\section*{Valence-band electrons against inversion holes in a pMOS tunnel dielectric}

I want the voltage at which valence-band electrons begin to tunnel, the weight of their current beside that of the inversion holes, and what the ratio says about the dispersion inside the dielectric gap.

\subsection*{Premises and conventions}

The device is a pMOS with a p$^+$ gate, biased into inversion with the gate negative. I write $U=qV_{\mathrm{ox}}>0$, where $V_{\mathrm{ox}}$ is the magnitude of the voltage across the dielectric of thickness $d$, and $q>0$. All energies are electron energies, and currents are magnitudes. My premises are these.

\begin{enumerate}
\item Gate and substrate are the same semiconductor, with gap $E_g$. The film holds no charge, so its field is uniform. The gate bands are flat.
\item Each electrode has one isotropic parabolic conduction band (mass $m_c$) and one such valence band (mass $m_v$), both with extrema at $k_\parallel=0$ and twofold spin degeneracy. Subband quantisation is left out.
\item The temperature is zero. The gate Fermi level lies at the gate valence edge. At the substrate surface the Fermi level lies $\delta$ below the valence edge, so the holes are degenerate.
\item Tunnelling is elastic and conserves $k_\parallel$. The transmission is $e^{-S}$ with the WKB exponent $S=2\int_0^d\kappa\,dx$, evaluated at the band edge and at $k_\parallel=0$ for the whole range of contributing states.
\end{enumerate}

The barriers from the semiconductor edges to the dielectric edges are $\phi_C$ for electrons and $\phi_V$ for holes, so the dielectric gap is
\begin{equation}
G=\phi_C+E_g+\phi_V .
\end{equation}

\subsection*{Threshold and window}

Let $E_{vg}$ be the valence edge of the gate, and $E_{vs}$, $E_{cs}$ the surface edges of the substrate. The negative gate is raised by $U$:
\begin{equation}
E_{vg}=E_{vs}+U,\qquad E_{cs}=E_{vs}+E_g .
\end{equation}
A filled valence state of the gate can pass into an empty conduction state of the substrate only if its energy lies between $E_{cs}$ and $E_{vg}$. This window has the width
\begin{equation}
W=E_{vg}-E_{cs}=U-E_g ,
\end{equation}
so the threshold is $U=E_g$. The inversion holes have no such threshold: the empty states between $E_{vs}-\delta$ and $E_{vs}$ face filled valence states of the gate for every $U>0$.

\subsection*{Supply}

At fixed $k_\parallel$ the incident flux contains $v_x\,dk_x=dE/\hbar$. With two spins,
\begin{equation}
J=q\,e^{-S}\,\frac{2}{(2\pi)^2}\int d^2k_\parallel\,\frac{\Delta E(k_\parallel)}{2\pi\hbar},
\end{equation}
where $\Delta E$ is the length of the energy range open at that $k_\parallel$.

For valence-band electrons, transverse motion lowers the top of the gate valence band by $\hbar^2k_\parallel^2/2m_v$ and raises the bottom of the substrate conduction band by $\hbar^2k_\parallel^2/2m_c$. Hence
\begin{equation}
\Delta E=W-\frac{\hbar^2k_\parallel^2}{2\mu},\qquad \mu=\frac{m_cm_v}{m_c+m_v}.
\end{equation}
The range closes at $k_\parallel^2=2\mu W/\hbar^2$. Integrating up to there, with $d^2k_\parallel=2\pi k_\parallel dk_\parallel$, gives $\int k_\parallel\Delta E\,dk_\parallel=\mu W^2/2\hbar^2$, and so
\begin{equation}
J_v=\frac{q\,\mu\,W^2}{4\pi^2\hbar^3}\,e^{-S_v}\qquad(W>0).
\end{equation}
The supply grows as the square of the window, and its mass is the reduced mass because both bands limit $k_\parallel$.

For inversion holes both bands are valence bands. The gate band is deeper by $U$ at the same energy, so it admits every $k_\parallel$ that the substrate offers. The substrate alone sets the limit, $\Delta E=\delta-\hbar^2k_\parallel^2/2m_v$, and the same integral gives
\begin{equation}
J_h=\frac{q\,m_v\,\delta^2}{4\pi^2\hbar^3}\,e^{-S_h}.
\end{equation}

\subsection*{Barriers and exponents}

I count $x$ from the gate. The dielectric edges are
\begin{equation}
E_C(x)=E_{vg}+E_g+\phi_C-\frac{Ux}{d},\qquad E_V(x)=E_{vg}-\phi_V-\frac{Ux}{d}.
\end{equation}
An electron at $E_{vg}$ therefore lies below $E_C$ by $\phi_C+E_g$ at the gate and by $\phi_C+E_g-U$ at the substrate. A hole at $E_{vs}$ lies above $E_V$ by $\phi_V$ at the substrate and by $\phi_V-U$ at the gate.

I scale with the dielectric gap, $v=\phi_V/G$ and $u=U/G$, and use $\phi_C+E_g=G-\phi_V$. The scaled distance $y$ from the relevant dielectric edge then runs over
\begin{equation}
\text{holes: }[v-u,\,v],\qquad \text{valence electrons: }[1-v-u,\,1-v].
\end{equation}
I require $u\le v<\tfrac12$, which keeps both levels inside the dielectric gap.

Two dispersions are to be compared, each with one mass $m$ for both carriers:
\begin{equation}
\kappa^2=\frac{2mG}{\hbar^2}\,g(y),\qquad g_P=y\ \text{(parabolic)},\qquad g_F=y(1-y)\ \text{(Franz)}.
\end{equation}
In the parabolic case electrons are referred to $E_C$ and holes to $E_V$. In the Franz case the choice of edge is immaterial, since $g_F(y)=g_F(1-y)$.

Along the film $|dx|=(d/u)\,dy$, so for an interval $[a,b]$
\begin{equation}
S=\frac{2d\sqrt{2mG}}{\hbar u}\,I(a,b),\qquad I(a,b)=\int_a^b\sqrt{g(y)}\,dy .
\end{equation}
The parabolic integral is
\begin{equation}
I_P(a,b)=\tfrac23\left(b^{3/2}-a^{3/2}\right).
\end{equation}
For the Franz integral I substitute $y=\sin^2\theta$. Then $\sqrt{g_F}\,dy=2\sin^2\theta\cos^2\theta\,d\theta=\tfrac12\sin^2 2\theta\,d\theta$, which gives
\begin{equation}
I_F(a,b)=\left[\frac{\theta}{4}-\frac{\sin4\theta}{16}\right]_{\theta=\arcsin\sqrt a}^{\theta=\arcsin\sqrt b}.
\end{equation}

\subsection*{The ratio as a test of the dispersion}

The ratio of the exponents contains neither $d$ nor $m$:
\begin{equation}
\rho=\frac{S_v}{S_h}=\frac{I(1-v-u,\,1-v)}{I(v-u,\,v)} .
\end{equation}
Dividing the two currents gives the result
\begin{equation}
\frac{J_v}{J_h}=\frac{m_c}{m_c+m_v}\left(\frac{W}{\delta}\right)^2e^{-(\rho-1)S_h}.
\end{equation}

First, I show that $\rho>1$ for both dispersions. In the parabolic case the electron interval is the hole interval shifted up by $1-2v>0$, and $\sqrt y$ increases. In the Franz case I reflect the electron interval into $[v,v+u]$ and pair the points $v\pm t$ with $0<t<u$:
\begin{equation}
g_F(v+t)-g_F(v-t)=2t(1-2v)>0 .
\end{equation}

Second, I show that $\rho_F<\rho_P$. For any interval, $I_F/I_P$ is the mean of $\sqrt{1-y}$ with weight $\sqrt y$. Moving the upper end up adds values below all those present, and moving the lower end up removes the largest ones. Both moves lower the mean, so $I_F/I_P$ is smaller for the electrons than for the holes, which is the claim.

To compare the dispersions on equal terms I give each the mass that reproduces the same $S_h$. This requires
\begin{equation}
m_P=m_F\left[\frac{I_F(v-u,v)}{I_P(v-u,v)}\right]^2,
\end{equation}
and the predicted current ratios then differ by
\begin{equation}
\frac{(J_v/J_h)_F}{(J_v/J_h)_P}=e^{(\rho_P-\rho_F)S_h}>1 .
\end{equation}

\subsection*{The mirrored device}

In an nMOS with an n$^+$ gate in inversion, valence electrons of the substrate enter the gate conduction band. With the gate Fermi level at that band's edge, the threshold, $W$, $J_v$ and the entrance barrier $\phi_C+E_g$ are unchanged. The competing carriers are inversion electrons with barrier $\phi_C$, filled to $\delta$ above the surface conduction edge. For $U\le\phi_C$ I replace $S_h$ by their exponent $S_c$, taken over $[\phi_C/G-u,\ \phi_C/G]$, and the mass factor by $m_v/(m_c+m_v)$.

\subsection*{Illustration: a model pMOS with a nitride film}

I take a model of a Si$_3$N$_4$ film with $d=$ 2 nm and $V_{\mathrm{ox}}=$ 1.3 V. The remaining parameters are assumed: $\phi_V=$ 2.0 eV, $\phi_C=$ 2.1 eV, $E_g=$ 1.1 eV, $\delta=$ 0.1 eV, and, in units of the free-electron mass, $m_v=$ 0.5, $m_c=$ 0.3 and $m_F=$ 0.5.

The dielectric gap is $G=$ 5.20 eV and the window is $W=$ 0.200 eV. The hole exponent is $S_h=$ 14.2, and the hole current is $J_h=$ 26.9 A/cm$^2$. Equal $S_h$ fixes the parabolic mass listed below.

\begin{center}
\begin{tabular}{lcc}
 & Franz & parabolic\\
\hline
dielectric mass (free-electron masses) & 0.5 & 0.364\\
$\rho=S_v/S_h$ & 1.15 & 1.38\\
$S_v$ & 16.3 & 19.7\\
$J_v/J_h$ (\%) & 18.0 & 0.631\\
\end{tabular}
\end{center}

In this model the Franz dispersion gives a ratio $J_v/J_h$ larger than the parabolic one by a factor of 28.5, although both give the same hole current.

$V_{\mathrm{ox}}$ is now varied from just above the threshold at 1.10 V up to 2.00 V, and $J_v/J_h$ is plotted for both dispersions, with $d=$ 2 nm, $\delta=$ 0.1 eV, $m_F$ and the other assumed parameters held fixed, and $m_P$ matched to the same $S_h$ at each voltage. The ratio climbs steeply just above the threshold and then flattens, as the growing window is offset by the growing difference between the exponents. The Franz curve lies well above the parabolic one throughout.

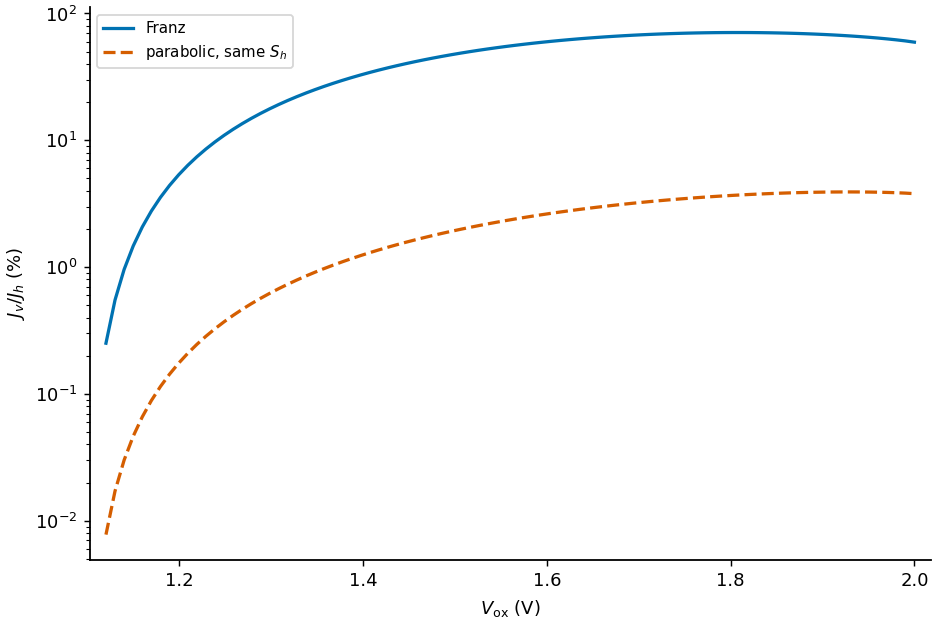

